\section{Surface-enhanced Raman scattering at a quasi-static sphere}

A sphere of radius $a$ and relative permittivity $\varepsilon(\omega)=\varepsilon'+i\varepsilon''$ is centred at the origin in a medium of real, positive, frequency-independent relative permittivity $\varepsilon_m$. Both materials are nonmagnetic, isotropic and local in their response. We use SI units and complex amplitudes with the time factor $e^{-i\omega t}$, and we take the sphere to be absorbing, $\varepsilon''>0$. A dot product carries no complex conjugation, and $|\mathbf E|^2=\mathbf E^*\cdot\mathbf E$.

A molecule sits at $\mathbf r=r\mathbf n$, where $\mathbf n$ is the outward unit normal and $d=r-a$ is the distance from the surface; $d=0$ means the limit from outside. It is excited at the laser frequency $\omega_L$ and emits at the Stokes frequency $\omega_S=\omega_L-\omega_v$, where $\omega_v$ is its vibrational frequency. The subscripts $L$ and $S$ mark quantities taken at these two frequencies. The results rest on three premises.

\begin{enumerate}
\item[(i)] We work to leading order in $\sqrt{\varepsilon_m}\,\omega r/c$ and $\sqrt{|\varepsilon|}\,\omega a/c$. The incident field is then uniform over sphere and molecule, the near field derives from an electrostatic potential, and sphere and molecule radiate together as one electric dipole.
\item[(ii)] The molecule is a point dipole. Its Stokes amplitude is $\mathbf p=\alpha\,\mathbf E(\mathbf r,\omega_L)$, with a Raman tensor $\alpha$ that is the same with and without the sphere.
\item[(iii)] We work to first order in the molecular response, so the field of the molecular dipole does not act back on the molecule.
\end{enumerate}

\subsection*{Problem 1. The local field}

The sphere is placed in a uniform field $\mathbf E_0=E_0\mathbf e_z$. Find the field outside it, and write the result as a tensor acting on $\mathbf E_0$.

\paragraph{Solution.}
The potential obeys Laplace's equation inside and outside. At $r=a$ both $\Phi$ and the normal component of the displacement are continuous. These conditions do not mix different Legendre polynomials, and the applied potential $-E_0r\cos\theta$ contains $P_1(\cos\theta)$ alone, with $\theta$ measured from $\mathbf e_z$. The solution that is regular at the origin and tends to the applied potential at large $r$ therefore has the form
\begin{equation}
\Phi_{\rm in}=-C E_0\,r\cos\theta,\qquad
\Phi_{\rm out}=-E_0\left(r-\frac{g a^3}{r^2}\right)\cos\theta .
\end{equation}
Continuity of the potential gives $C=1-g$, and continuity of the normal displacement gives $\varepsilon C=\varepsilon_m(1+2g)$. Eliminating $C$,
\begin{equation}\label{eq:g}
g=\frac{\varepsilon-\varepsilon_m}{\varepsilon+2\varepsilon_m}.
\end{equation}
A dipole $\mathbf P$ in the medium has the potential $\mathbf P\cdot\mathbf r/(4\pi\varepsilon_0\varepsilon_m r^3)$, so the sphere acts on its surroundings as a dipole $4\pi\varepsilon_0\varepsilon_m g a^3\mathbf E_0$ at its centre.

Define the radial and tangential field factors
\begin{equation}\label{eq:NT}
N=1+2gs,\qquad T=1-gs,\qquad s=\left(\frac{a}{a+d}\right)^3 .
\end{equation}
The components $E_r=-\partial\Phi_{\rm out}/\partial r$ and $E_\theta=-r^{-1}\partial\Phi_{\rm out}/\partial\theta$ then give
\begin{equation}\label{eq:field}
\mathbf E=E_0\left(N\cos\theta\;\mathbf n-T\sin\theta\;\mathbf e_\theta\right),
\end{equation}
where $\mathbf e_\theta$ points towards increasing $\theta$. The applied field itself is $E_0(\cos\theta\,\mathbf n-\sin\theta\,\mathbf e_\theta)$. The sphere thus multiplies its normal part by $N$ and its tangential part by $T$, and for any direction of $\mathbf E_0$
\begin{equation}\label{eq:M}
\mathbf E=M\mathbf E_0,\qquad
M=\mathbf 1+gs\,(3\mathbf n\mathbf n-\mathbf 1)=N\,\mathbf n\mathbf n+T\,(\mathbf 1-\mathbf n\mathbf n).
\end{equation}
Here $\mathbf n\mathbf n$ is the projector on the normal. The tensor $M$ is complex and symmetric.

\subsection*{Problem 2. Intensity on the surface}

Find the mean of $|\mathbf E|^2$ over a sphere of radius $r$. Locate the largest intensity on the surface, and evaluate $g$ at a frequency where $\varepsilon'=-2\varepsilon_m$.

\paragraph{Solution.}
The two components in Eq.~\eqref{eq:field} are orthogonal, so
\begin{equation}\label{eq:int}
\frac{|\mathbf E|^2}{|E_0|^2}=|N|^2\cos^2\theta+|T|^2\sin^2\theta .
\end{equation}
The solid-angle means of $\cos^2\theta$ and $\sin^2\theta$ are $1/3$ and $2/3$. In
\begin{equation}\label{eq:squares}
|N|^2=1+4s\,\mathrm{Re}\,g+4s^2|g|^2,\qquad
|T|^2=1-2s\,\mathrm{Re}\,g+s^2|g|^2
\end{equation}
the terms linear in $g$ cancel with these weights, leaving
\begin{equation}\label{eq:mean}
\frac{\langle|\mathbf E|^2\rangle}{|E_0|^2}=1+2|g|^2s^2 .
\end{equation}
On the surface, $s=1$, the mean is $1+2|g|^2$, and the two factors become
\begin{equation}\label{eq:surf}
N=1+2g=\frac{3\varepsilon}{\varepsilon+2\varepsilon_m},\qquad
T=1-g=\frac{3\varepsilon_m}{\varepsilon+2\varepsilon_m},\qquad
\frac{N}{T}=\frac{\varepsilon}{\varepsilon_m}.
\end{equation}
Equation~\eqref{eq:int} is linear in $\cos^2\theta$. For $|\varepsilon|>\varepsilon_m$ the surface intensity is therefore largest at the poles, $\theta=0$ and $\pi$, and smallest on the equator.

The condition $\varepsilon'=-2\varepsilon_m$, called the dipole resonance or Fr\"ohlich condition, removes the real part of the denominator in Eq.~\eqref{eq:g}. There
\begin{equation}\label{eq:res}
g=1+\frac{3i\varepsilon_m}{\varepsilon''},\qquad
|g|^2=1+\frac{9\varepsilon_m^2}{\varepsilon''^2},
\end{equation}
so $|g|\gg1$ at resonance requires $\varepsilon''\ll3\varepsilon_m$. The radius does not appear in Eq.~\eqref{eq:surf}; it enters the field outside through the ratio $d/a$.

\subsection*{Problem 3. Emission beside the sphere}

A dipole $\mathbf p$ at $\mathbf r$ oscillates at $\omega_S$. Its field is not uniform over the sphere. Find the total dipole moment of molecule and sphere, and the radiated power.

\paragraph{Solution.}
Begin with a point charge $q$ at $\mathbf r$. Let $\mathbf r'$ be the field point and $\chi$ its angle with $\mathbf n$. For $r'<r$ the potential of the charge is
\begin{equation}
\Phi_q=\frac{q}{4\pi\varepsilon_0\varepsilon_m}\sum_{l=0}^{\infty}\frac{r'^{\,l}}{r^{l+1}}P_l(\cos\chi).
\end{equation}
In the presence of the sphere, replace $r'^{\,l}$ in each term by $r'^{\,l}-g_l\,a^{2l+1}/r'^{\,l+1}$ outside and by $(1-g_l)\,r'^{\,l}$ inside. The potential is then continuous at $r'=a$. Continuity of the normal displacement requires $\varepsilon\,l(1-g_l)=\varepsilon_m[\,l+(l+1)g_l]$, or
\begin{equation}
g_l=\frac{l(\varepsilon-\varepsilon_m)}{l\varepsilon+(l+1)\varepsilon_m}.
\end{equation}
Since $g_0=0$, the sphere stays neutral. The term $l=1$ has $g_1=g$ and contributes the induced potential $-qga^3\cos\chi/(4\pi\varepsilon_0\varepsilon_m r^2r'^2)$, which is that of a central dipole
\begin{equation}
\mathbf P_q=-q\,g a^3\,\frac{\mathbf r}{r^3}.
\end{equation}
The terms with $l\ge2$ fall off faster than $r'^{-2}$ and carry no dipole moment.

Now build $\mathbf p=q\boldsymbol\delta$ from a charge $q$ at $\mathbf r+\boldsymbol\delta$ and a charge $-q$ at $\mathbf r$, and let $\boldsymbol\delta\to0$ at fixed $\mathbf p$. By superposition the induced dipole is
\begin{equation}
\mathbf P=-g_Sa^3\,(\mathbf p\cdot\nabla)\frac{\mathbf r}{r^3}
=g_Ss\left[3\mathbf n(\mathbf n\cdot\mathbf p)-\mathbf p\right].
\end{equation}
Adding the molecular dipole and comparing with Eq.~\eqref{eq:M},
\begin{equation}\label{eq:ptot}
\mathbf p_{\rm tot}=\mathbf p+\mathbf P=M_S\,\mathbf p .
\end{equation}
The tensor that converts the incident field into the local field also converts the molecular dipole into the radiating dipole, now taken at the Stokes frequency. By premise (i) and the electric-dipole radiation formula for a nonmagnetic medium, the time-averaged power reaching the far field is
\begin{equation}\label{eq:power}
\mathcal P=\frac{\sqrt{\varepsilon_m}\,\omega_S^4}{12\pi\varepsilon_0c^3}\,|\mathbf p_{\rm tot}|^2 .
\end{equation}
The far-field amplitude passed by an analyser along a real unit vector $\mathbf e_S$, perpendicular to the direction of observation, is proportional to $\mathbf e_S\cdot\mathbf p_{\rm tot}$. The prefactors are the same without the sphere and cancel in every ratio below.

\subsection*{Problem 4. The fourth-power law}

The laser field is $E_0\mathbf e_L$ with a real unit vector $\mathbf e_L$. Define the enhancement $G$ as the detected Stokes intensity divided by that of the same molecule, in the same orientation and medium, without the sphere. Find $G$ at a pole for $\mathbf e_S=\mathbf e_L$, and state when it reduces to $|\mathbf E/E_0|^4$ and to $16|g|^4$.

\paragraph{Solution.}
The local field is $E_0M_L\mathbf e_L$. It induces $\mathbf p=E_0\,\alpha M_L\mathbf e_L$, and Eq.~\eqref{eq:ptot} gives
\begin{equation}\label{eq:aeff}
\mathbf p_{\rm tot}=E_0\,\alpha^{\rm eff}\mathbf e_L,\qquad
\alpha^{\rm eff}=M_S\,\alpha\,M_L .
\end{equation}
Because $M_S$ is symmetric, it can be moved onto the analyser vector. Provided the denominator does not vanish,
\begin{equation}\label{eq:G}
G=\frac{\left|(M_S\mathbf e_S)\cdot\alpha\,(M_L\mathbf e_L)\right|^2}{\left|\mathbf e_S\cdot\alpha\,\mathbf e_L\right|^2}.
\end{equation}
The amplitude contains two local fields: that of the laser, and the one that a unit incident field of frequency $\omega_S$ and polarization $\mathbf e_S$ would produce at the molecule. The intensity is of fourth order in these fields.

At a pole $\mathbf e_L=\mathbf e_S$ lies along $\mathbf n$, which is an eigenvector of $M$ with eigenvalue $N$. The element $\mathbf n\cdot\alpha\,\mathbf n$ cancels, and
\begin{equation}\label{eq:pole}
G_{\rm pole}(d)=|N_L|^2|N_S|^2,\qquad
G_{\rm pole}(0)=|1+2g_L|^2\,|1+2g_S|^2 .
\end{equation}
In the limit of zero Raman shift, $g_S=g_L=g$, this is $|N|^4=|\mathbf E/E_0|^4$, the $E^4$ law. Writing $1+2g=2g\,[1+1/(2g)]$ and using the triangle inequality, we find in the same limit
\begin{equation}\label{eq:bounds}
\left(1-\frac{1}{2|g|}\right)^4\le\frac{G_{\rm pole}(0)}{16|g|^4}\le\left(1+\frac{1}{2|g|}\right)^4 .
\end{equation}
Thus $G_{\rm pole}(0)\simeq16|g|^4$ follows from two conditions, $g_S\simeq g_L$ and $|g|\gg1$. At resonance Eq.~\eqref{eq:res} gives, for zero shift, $G_{\rm pole}(0)=[9+(6\varepsilon_m/\varepsilon'')^2]^2$, which is proportional to $\varepsilon''^{-4}$ for $\varepsilon''\ll2\varepsilon_m$.

Away from the poles the relative phase of $N$ and $T$ enters. For an isotropic Raman tensor, parallel polarizations and zero shift, Eq.~\eqref{eq:G} gives
\begin{equation}
G=\left|N^2\cos^2\theta+T^2\sin^2\theta\right|^2\le\frac{|\mathbf E|^4}{|E_0|^4},
\end{equation}
by the triangle inequality and Eq.~\eqref{eq:int}. Equality holds at the poles and on the equator, where one of the two terms vanishes.

\subsection*{Problem 5. The distance law}

Find how $G_{\rm pole}$ falls with $d$ when the field of the sphere dominates the incident field, and the distance at which it is then halved. For arbitrary $g$, find the local exponent $m=-\mathrm d\ln G_{\rm pole}/\mathrm d\ln r$.

\paragraph{Solution.}
Taking $2gs$ out of each factor in Eq.~\eqref{eq:pole},
\begin{equation}
G_{\rm pole}=16|g_L|^2|g_S|^2s^4\left|1+\frac{1}{2g_Ls}\right|^2\left|1+\frac{1}{2g_Ss}\right|^2 .
\end{equation}
If $2|g|s\gg1$ at both frequencies, the last two factors tend to one and
\begin{equation}\label{eq:twelve}
G_{\rm pole}(d)\simeq16|g_L|^2|g_S|^2\left(\frac{a}{a+d}\right)^{12}.
\end{equation}
The exponent is the product of the power 3 of a dipole field and the power 4 with which the field enters. In this limit the enhancement is halved at
\begin{equation}\label{eq:half}
d_{1/2}=(2^{1/12}-1)\,a=0.0595\,a .
\end{equation}

For arbitrary $g$, use $\mathrm ds/\mathrm d\ln r=-3s$, which gives $\mathrm dN/\mathrm d\ln r=-3(N-1)$. Since $\ln|N|^2=2\,\mathrm{Re}\ln N$, each frequency contributes $6\,\mathrm{Re}(1-1/N)$ to the exponent, and
\begin{equation}\label{eq:m}
m=12-6\,\mathrm{Re}\left(\frac{1}{N_L}+\frac{1}{N_S}\right).
\end{equation}
If $\mathrm{Re}\,g>0$ at both frequencies, then $\mathrm{Re}(1/N)>0$ and $m<12$ at every distance. If $2|g|\ge1$, the field of the sphere on the polar axis equals the incident field in magnitude at $r=a\,(2|g|)^{1/3}$. For any $g$, $N\to1$ as $r\to\infty$, so $m\to0$ and $G_{\rm pole}\to1$.

\subsection*{Problem 6. Surface selection rules}

Choose a local orthonormal frame with axes 1 and 2 tangential and axis 3 along $\mathbf n$. Find the factor by which the sphere multiplies each $|\alpha_{ij}|^2$, and the ratios of these factors at $d=0$.

\paragraph{Solution.}
In this frame $M=\mathrm{diag}(T,T,N)$. In Eq.~\eqref{eq:aeff}, $M_S$ scales the rows of $\alpha$ and $M_L$ scales its columns:
\begin{equation}\label{eq:matrix}
\alpha^{\rm eff}=
\begin{pmatrix}
T_ST_L\,\alpha_{11}&T_ST_L\,\alpha_{12}&T_SN_L\,\alpha_{13}\\
T_ST_L\,\alpha_{21}&T_ST_L\,\alpha_{22}&T_SN_L\,\alpha_{23}\\
N_ST_L\,\alpha_{31}&N_ST_L\,\alpha_{32}&N_SN_L\,\alpha_{33}
\end{pmatrix}.
\end{equation}
Label each element as normal ($n$) or tangential ($t$), with the first label for the Stokes dipole and the second for the exciting field. The four intensity factors are
\begin{equation}\label{eq:four}
\begin{aligned}
G_{nn}&=|N_S|^2|N_L|^2, & G_{nt}&=|N_S|^2|T_L|^2,\\
G_{tn}&=|T_S|^2|N_L|^2, & G_{tt}&=|T_S|^2|T_L|^2 .
\end{aligned}
\end{equation}
The first is $G_{\rm pole}$. An element that vanishes in the local frame remains zero, so under premise (ii) the sphere reweights the Raman-active modes and activates no others.

At $d=0$ the resonant denominators cancel from the ratios. With $\rho=|\varepsilon/\varepsilon_m|^2$, Eq.~\eqref{eq:surf} gives
\begin{equation}\label{eq:ratios}
G_{nn}:G_{nt}:G_{tn}:G_{tt}=\rho_L\rho_S:\rho_S:\rho_L:1 .
\end{equation}
At resonance $\rho=4+(\varepsilon''/\varepsilon_m)^2$. For zero shift and $\varepsilon''\ll\varepsilon_m$ the $nn$, $nt$ and $tt$ elements are therefore enhanced in the ratio $16:4:1$. In the limit $|\varepsilon|\to\infty$ we have instead $g\to1$, $N\to3$ and $T\to0$, so that $G_{nn}\to3^4$ while the other three factors vanish. By Eq.~\eqref{eq:surf}, the tangential surface field is weaker than the incident tangential field whenever
\begin{equation}\label{eq:screen}
|\varepsilon+2\varepsilon_m|>3\varepsilon_m .
\end{equation}

\subsection*{Problem 7. A layer of oriented molecules}

Molecules cover a concentric shell of radius $r$ uniformly. Each has the same orientation relative to the local normal and a random azimuth about it, and they scatter incoherently. For a symmetric Raman tensor, find the total Stokes power per molecule relative to that of randomly oriented molecules without the sphere. Apply the result to a planar molecule of symmetry $C_{2v}$.

\paragraph{Solution.}
Attach the local frame to the molecule. A uniform distribution of $\mathbf n$, together with a uniform azimuth, gives all orientations of this frame equal weight. Seen from the molecule, $\mathbf e_L$ is therefore distributed isotropically, and its components obey $\langle e_je_k\rangle=\delta_{jk}/3$. Then
\begin{equation}
\langle|\mathbf p_{\rm tot}|^2\rangle
=|E_0|^2\sum_{i,j,k}(\alpha^{\rm eff}_{ij})^*\alpha^{\rm eff}_{ik}\langle e_je_k\rangle
=\frac{|E_0|^2}{3}\sum_{i,j}|\alpha^{\rm eff}_{ij}|^2 .
\end{equation}
The reference molecules give the same expression with $\alpha$ in place of $\alpha^{\rm eff}$, so the factor $1/3$ cancels. With Eqs.~\eqref{eq:power} and \eqref{eq:matrix} and $\alpha_{ij}=\alpha_{ji}$, the ratio of powers is
\begin{equation}\label{eq:layer}
\bar G=w_{nn}G_{nn}+w_\times G_\times+w_{tt}G_{tt},\qquad
G_\times=\tfrac12\,(G_{nt}+G_{tn}).
\end{equation}
The weights, which add up to one, are
\begin{equation}
w_{nn}=\frac{|\alpha_{33}|^2}{W},\quad
w_\times=\frac{2|\alpha_{13}|^2+2|\alpha_{23}|^2}{W},\quad
w_{tt}=\frac{|\alpha_{11}|^2+|\alpha_{22}|^2+2|\alpha_{12}|^2}{W},
\end{equation}
with $W=\sum_{i,j}|\alpha_{ij}|^2$. An isotropic tensor has $\bar G_{\rm iso}=(G_{nn}+2G_{tt})/3$. When $|g|s\gg1$ at both frequencies, $N\simeq2gs$ and $T\simeq-gs$, and every term of $\bar G$ falls as $r^{-12}$. At a fixed number of molecules per unit area the shell holds a number proportional to $r^2$, so its whole signal then falls as $r^{-10}$.

For the $C_{2v}$ molecule let $z$ be the twofold axis and $yz$ the molecular plane, and let $B_1$ be the species of $x$ and $B_2$ that of $y$. The elements of a symmetric Raman tensor transform as the products of the coordinates. An $A_1$ mode thus has the elements $\alpha_{xx}$, $\alpha_{yy}$ and $\alpha_{zz}$, and the species $A_2$, $B_1$ and $B_2$ have $\alpha_{xy}$, $\alpha_{xz}$ and $\alpha_{yz}$, respectively. Identifying the molecular axis that lies along $\mathbf n$ assigns a factor to each element.

\begin{center}
\begin{tabular}{lccc}
\hline
Species & Element & Upright, $z\parallel\mathbf n$ & Flat, $x\parallel\mathbf n$\\
\hline
$A_1$ & $\alpha_{zz}$ & $G_{nn}$ & $G_{tt}$\\
$A_1$ & $\alpha_{xx}$ & $G_{tt}$ & $G_{nn}$\\
$A_1$ & $\alpha_{yy}$ & $G_{tt}$ & $G_{tt}$\\
$A_2$ & $\alpha_{xy}$ & $G_{tt}$ & $G_\times$\\
$B_1$ & $\alpha_{xz}$ & $G_\times$ & $G_\times$\\
$B_2$ & $\alpha_{yz}$ & $G_\times$ & $G_{tt}$\\
\hline
\end{tabular}
\end{center}

For a $B_2$ and an $A_2$ mode of equal Raman shift at $d=0$, Eq.~\eqref{eq:ratios} gives
\begin{equation}\label{eq:orient}
\left.\frac{\bar G(B_2)}{\bar G(A_2)}\right|_{\rm upright}
=\left.\frac{\bar G(A_2)}{\bar G(B_2)}\right|_{\rm flat}
=\frac{G_\times}{G_{tt}}=\frac{\rho_L+\rho_S}{2}.
\end{equation}
The magnitudes of the two Raman tensors have cancelled. Whenever this ratio differs from one, it distinguishes the two orientations.

\subsection*{Problem 8. A model of a gold sphere in water}

A gold sphere of radius $a=10$ nm in water is excited at $532$ nm or at $633$ nm. Represent the two materials by a model with assumed parameters; all results below belong to this model. For the liquid assume $\varepsilon_m=1.8$. For the metal assume a Drude term and one bound oscillator,
\begin{equation}\label{eq:model}
\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega(\omega+i\gamma_D)}+\frac{f\,\omega_b^2}{\omega_b^2-\omega^2-i\gamma_b\omega},
\end{equation}
with the assumed values $\varepsilon_\infty=6$, $\hbar\omega_p=8.8$ eV, $\hbar\gamma_D=0.07$ eV, $f=1$, $\hbar\omega_b=2.7$ eV and $\hbar\gamma_b=0.5$ eV. The vibration has an assumed wavenumber $\tilde\nu=1000$ cm$^{-1}$. For both lasers find (a) the field factors on the surface, (b) the pole enhancement and its limiting forms, (c) the distance dependence and (d) the selection rules.

\paragraph{Solution.}
(a) All wavelengths are vacuum wavelengths, $\lambda=2\pi c/\omega$, and $1/\lambda_S=1/\lambda_L-\tilde\nu$. Equations~\eqref{eq:model}, \eqref{eq:g}, \eqref{eq:surf} and \eqref{eq:mean} give the following values at $d=0$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & $\lambda$ (nm) & $\varepsilon$ & $g$ & $|N|^2$ & $|T|^2$ & $1+2|g|^2$\\
\hline
Laser & $532$ & $-5.43+2.19\,i$ & $2.21+1.45\,i$ & $37.8$ & $3.57$ & $15.0$\\
Stokes & $562$ & $-7.40+1.64\,i$ & $2.20+0.518\,i$ & $30.2$ & $1.71$ & $11.2$\\
Laser & $633$ & $-12.2+1.27\,i$ & $1.61+0.0909\,i$ & $17.9$ & $0.385$ & $6.23$\\
Stokes & $676$ & $-15.2+1.29\,i$ & $1.46+0.0510\,i$ & $15.4$ & $0.214$ & $5.27$\\
\hline
\end{tabular}
\end{center}

At all four wavelengths $|\varepsilon|>\varepsilon_m$, so the surface intensity peaks at the poles. For these wavelengths and distances up to $5$ nm, the expansion parameters of premise (i) reach $\sqrt{\varepsilon_m}\,\omega r/c=0.24$ and $\sqrt{|\varepsilon|}\,\omega a/c=0.36$; the results are those of leading order in them.

(b) Equation~\eqref{eq:pole} and its limiting forms give, at $d=0$:

\begin{center}
\begin{tabular}{llcc}
\hline
Form & Condition & $532$ nm & $633$ nm\\
\hline
$|1+2g_L|^2|1+2g_S|^2$ & premises (i)--(iii) & $1140$ & $275$\\
$|1+2g_L|^4$ & zero shift & $1430$ & $321$\\
$16|g_L|^2|g_S|^2$ & large $|g|$ & $571$ & $89.2$\\
$16|g_L|^4$ & both limits & $783$ & $109$\\
\hline
\end{tabular}
\end{center}

The pole enhancement is larger at $532$ nm, by a factor of $4.15$. The zero-shift form lies above the full result for both lasers, because $|N_S|<|N_L|$. The large-$|g|$ form lies below it, by factors of $2.00$ and $3.09$, because it drops the positive terms $1+4\,\mathrm{Re}\,g$ from $|N|^2$ in Eq.~\eqref{eq:squares}.

(c) Keeping the full dependence on $s$ in Eq.~\eqref{eq:pole}, we obtain the fraction $G_{\rm pole}(d)/G_{\rm pole}(0)$ that remains at each distance.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $532$ nm & $633$ nm & $[a/(a+d)]^{12}$\\
\hline
$1$ & $0.392$ & $0.436$ & $0.319$\\
$2$ & $0.175$ & $0.217$ & $0.112$\\
$5$ & $0.0287$ & $0.0484$ & $0.00771$\\
\hline
\end{tabular}
\end{center}

Since $\mathrm{Re}\,g>0$ at all four wavelengths, the decay is slower than the twelfth power of Eq.~\eqref{eq:twelve}. Equation~\eqref{eq:m} gives the exponents at the surface, $m=10.1$ at $532$ nm and $m=9.05$ at $633$ nm. Solving $G_{\rm pole}(d)=G_{\rm pole}(0)/2$ gives $d=0.726$ nm and $0.821$ nm, respectively, against $0.595$ nm from Eq.~\eqref{eq:half}.

Keeping the full dependence on $s$ in Eq.~\eqref{eq:pole} matters more as the molecule moves away, as the plot of $G_{\rm pole}(d)/G_{\rm pole}(0)$ for the model sphere with $a=10$ nm and $\tilde\nu=1000$ cm$^{-1}$ shows. The curves for the 532 nm and 633 nm lasers lie above the twelfth-power law at every $d>0$. As the incident field takes over from the field of the sphere, they flatten towards the horizontal lines, where $G_{\rm pole}=1$, while the power law continues to fall.

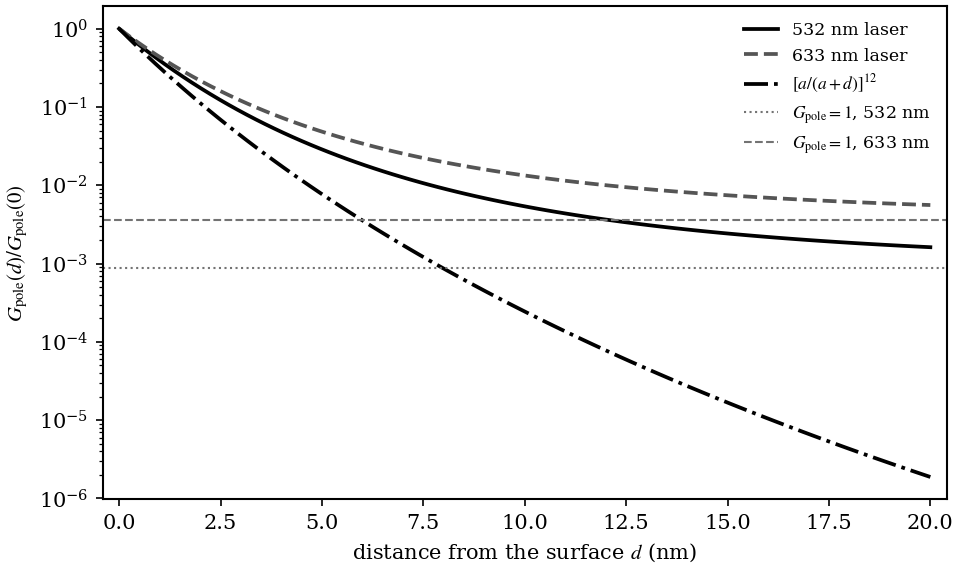

(d) Equations~\eqref{eq:four} and \eqref{eq:layer} give, at $d=0$:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\lambda_L$ (nm) & $G_{nn}$ & $G_{nt}$ & $G_{tn}$ & $G_\times$ & $G_{tt}$ & $\bar G_{\rm iso}$\\
\hline
$532$ & $1140$ & $108$ & $64.5$ & $86.3$ & $6.10$ & $385$\\
$633$ & $275$ & $5.92$ & $3.83$ & $4.87$ & $0.0823$ & $91.8$\\
\hline
\end{tabular}
\end{center}

The ratio $G_{nn}:G_\times:G_{tt}$ is $187:14.1:1$ at $532$ nm and $3340:59.2:1$ at $633$ nm. The middle entry is the orientation contrast of Eq.~\eqref{eq:orient}. With the $532$ nm laser every tensor element is enhanced. With the $633$ nm laser the inequality \eqref{eq:screen} holds at both the laser and the Stokes frequency, so $G_{tt}<1$: the $A_2$ modes of an upright molecule and the $B_2$ modes of a flat one are weaker than without the sphere. For the model sphere the shorter wavelength thus gives the larger enhancement, while the longer one, where $|\varepsilon/\varepsilon_m|$ is larger, discriminates more strongly between normal and tangential elements of the Raman tensor.